# Thickness loss of a clamped resist film

## Problem

A blanket film of a model ArF methacrylate resist carries tert-butyl ester groups. It is exposed uniformly and baked. Acid turns ester groups into carboxylic acid groups, and the isobutene formed leaves the film:

$$\mathrm{-COO\,C(CH_3)_3 \;\rightarrow\; -COOH + (CH_3)_2C{=}CH_2}$$

The film is then developed in an organic solvent, which is taken to remove nothing from the deprotected polymer and to leave no solvent behind. The film remains bonded to a rigid wafer throughout.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Thickness before the loss | $h_0$ | 100 nm | given |
| Poisson ratio | $\nu$ | 0.35 | given |
| Ester groups per initial film volume | $n$ | 1.5 nm$^{-3}$ | assumed |
| Fraction of groups converted | $x$ | 0.6 | assumed |
| Volume lost by a free film per converted group | $v$ | 0.08 nm$^3$ | assumed |
| Young's modulus | $E$ | 1 GPa | assumed |

The film is isotropic and linearly elastic, strains are treated to first order, and the film is free of stress before the loss. Find its thickness loss and its in-plane stress.

**Convention.** Extension and tension are positive. The shrinkages $e_0$ (free film, linear) and $s$ (clamped film, through the thickness) are positive numbers, both relative to the initial lengths. The axis $z$ points out of the wafer, with $z=0$ at the bond.

## Solution, with comments in the margin

### 1. From lost volume to free linear shrinkage

The free film would lose the volume fraction $f=nxv$:

$f$ = (1.5 nm$^{-3}$) × 0.6 × (0.08 nm$^3$) = 0.0720

Its linear shrinkage is $e_0=f/3$ = 0.0240.

> **At "$f/3$".** Isotropic shrinkage multiplies each of three edges by $1-e_0$, so $(1-e_0)^3=1-f$. To first order this reads $1-3e_0=1-f$. Terms in $f^2$ are dropped here because terms of second order in strain are dropped in the elastic law below.

> **At "$v$".** This is the volume by which an unconstrained film contracts per converted group, after the polymer has closed up. It is not defined as the volume of an isobutene molecule. Any void that stayed open in the free film would already be excluded from $v$.

### 2. What the bond fixes

At every height in the film,

$$\varepsilon_{xx}=\varepsilon_{yy}=0,\qquad \sigma_{zz}=0 .$$

> **At "every height".** The bond fixes the displacement at $z=0$, so the upper part of the film needs an argument. In a uniform blanket film far from its edges, take the displacements to depend on $z$ alone. Then $\varepsilon_{xx}=\partial u_x/\partial x=0$ and $\varepsilon_{yy}=0$ at each height.
>
> The film does not lean either. Without body forces, equilibrium requires $d\sigma_{xz}/dz=0$, and the free top surface sets $\sigma_{xz}=0$. Since $\sigma_{xz}=\mu\,du_x/dz$, with shear modulus $\mu$, $u_x$ keeps its value at the bond, which is zero. The same holds for $u_y$.

> **At "$\sigma_{zz}=0$".** The vertical equilibrium condition is $d\sigma_{zz}/dz=0$. The top surface carries no load, so the vertical stress vanishes throughout the film. The vertical strain remains free to adjust.

### 3. The elastic strain is not the total strain

The total strain is the sum of the stress-free shrinkage $-e_0$ and the elastic strain. Hence the elastic strains are

$$\varepsilon^{\rm el}_{xx}=\varepsilon^{\rm el}_{yy}=0-(-e_0)=e_0,\qquad
\varepsilon^{\rm el}_{zz}=-s+e_0 .$$

> **At "$0-(-e_0)$".** Zero total strain does not mean zero stress. The film would like to be narrower by $e_0$, and the wafer holds it at its old width. Relative to its new natural width it is therefore stretched. Hooke's law acts on this stretch.

### 4. Hooke's law in two directions

By symmetry $\sigma_{xx}=\sigma_{yy}=\sigma$. The in-plane law gives the stress:

$$e_0=\frac{\sigma-\nu\sigma}{E}
\quad\Rightarrow\quad
\sigma=\frac{E e_0}{1-\nu}.$$

The vertical law gives the thickness:

$$-s+e_0=-\frac{2\nu\sigma}{E}
\quad\Rightarrow\quad
s=e_0+\frac{2\nu}{1-\nu}\,e_0 .$$

Over the common denominator,

$$\boxed{\,s=\frac{1+\nu}{1-\nu}\,e_0\,}$$

> **At "$2\nu$".** Two in-plane tensions act, along $x$ and along $y$, and each contracts the film vertically by $\nu\sigma/E$. The first term of $s$ is the shrinkage that a free film has as well. The second is the Poisson contraction caused by the clamp.

> **At the boxed result: a check by energy.** Neither the fixed bond nor the free surface does work, so the film minimises its elastic energy density
> $$w=\frac{\lambda}{2}(3e_0-s)^2+\mu\left[2e_0^2+(e_0-s)^2\right],$$
> where $\lambda=E\nu/[(1+\nu)(1-2\nu)]$ and $\mu=E/[2(1+\nu)]$. Setting $dw/ds=0$ gives
> $$s=\frac{3\lambda+2\mu}{\lambda+2\mu}\,e_0=\frac{1+\nu}{1-\nu}\,e_0 .$$
> For $0<\nu<1/2$ the second derivative $\lambda+2\mu$ is positive, so this is the minimum.

### 5. Numbers

The clamping factor is

$(1+\nu)/(1-\nu)$ = (1 + 0.35)/(1 − 0.35) = 2.08

The thickness shrinkage is $s$ = 2.08 × 0.0240 = 0.0498, and the thickness loss is

$\Delta h=h_0s$ = (100 nm) × 0.0498 = **4.98 nm**

The final thickness is $h_0-\Delta h$ = **95.0 nm**. The in-plane stress is

$\sigma$ = (1 GPa) × 0.0240/(1 − 0.35) = 0.0369 GPa = **36.9 MPa**

It is positive, hence tensile. These values belong to the model film with its assumed parameters.

> **At "$\Delta h$".** Two shortcuts bracket the answer. Using $e_0$ alone would give 2.40 nm, which omits the Poisson contraction. Putting the whole free volume loss into the thickness would give 7.20 nm, which omits the elastic dilation described next.

### 6. Where the remaining volume went

The clamped area is constant, so the clamped film loses the volume fraction $s$. This differs from the free loss $3e_0$ by

$$3e_0-s=\frac{2(1-2\nu)}{1-\nu}\,e_0 ,$$

which is 0.0222 here.

> **At "differs".** No extra polymer has appeared. The in-plane tension dilates the film elastically by
> $$\varepsilon^{\rm el}_{xx}+\varepsilon^{\rm el}_{yy}+\varepsilon^{\rm el}_{zz}
> =\frac{1-2\nu}{E}\,(2\sigma),$$
> and inserting $\sigma=Ee_0/(1-\nu)$ reproduces the difference.

> **At "$\nu\to1/2$".** The dilation vanishes and $s\to3e_0=f$: an incompressible film takes its whole volume loss through the thickness. At fixed $E$ the stress stays finite and tends to $2Ee_0$. Because $d[(1+\nu)/(1-\nu)]/d\nu=2/(1-\nu)^2>0$, the clamping factor rises steadily from 1 at $\nu=0$ to 3 in this limit.

The thickness loss climbs ever more steeply with $\nu$, from the free linear shrinkage $h_0e_0$ at $\nu=0$ to the whole volume loss $h_0f$ at $\nu=1/2$. The plot shows $\Delta h=h_0s$ against the Poisson ratio, with $h_0$ = 100 nm and $f$ = 0.0720 held fixed; the vertical line marks the model film at $\nu$ = 0.35.

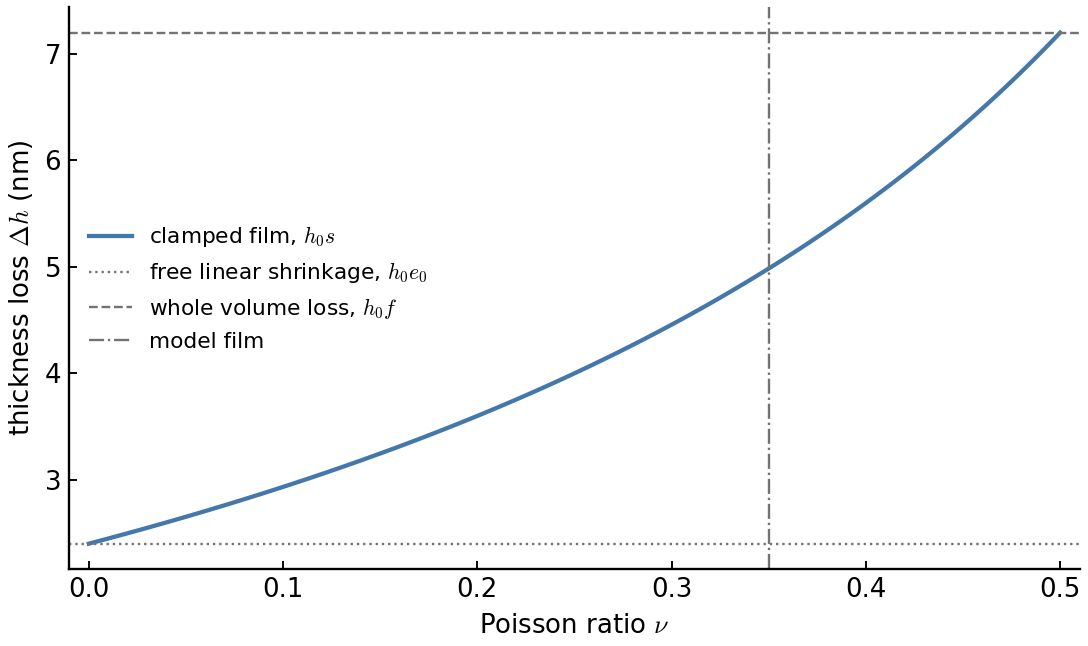

### 7. Which uniformities the result needs

> **At "$E$".** The modulus cancels from $s$. Suppose it changes while isobutene leaves, with $\nu$ fixed and each stress increment obeying Hooke's law at the current $E$. A further free shrinkage $de_0$ adds $d\sigma=E\,de_0/(1-\nu)$, and therefore
> $$ds=de_0+\frac{2\nu}{E}\,d\sigma=\frac{1+\nu}{1-\nu}\,de_0 .$$
> The sum over all increments is the boxed result. The stress, in contrast, becomes $\int E\,de_0/(1-\nu)$ and depends on how $E$ changed.

> **At "uniformly".** Steps 2 to 4 hold separately at each height. If conversion varies with depth while $\nu$ does not, then
> $$\Delta h=\frac{1+\nu}{1-\nu}\int_0^{h_0}e_0(z)\,dz ,$$
> so the depth average of $e_0$ determines the thickness loss.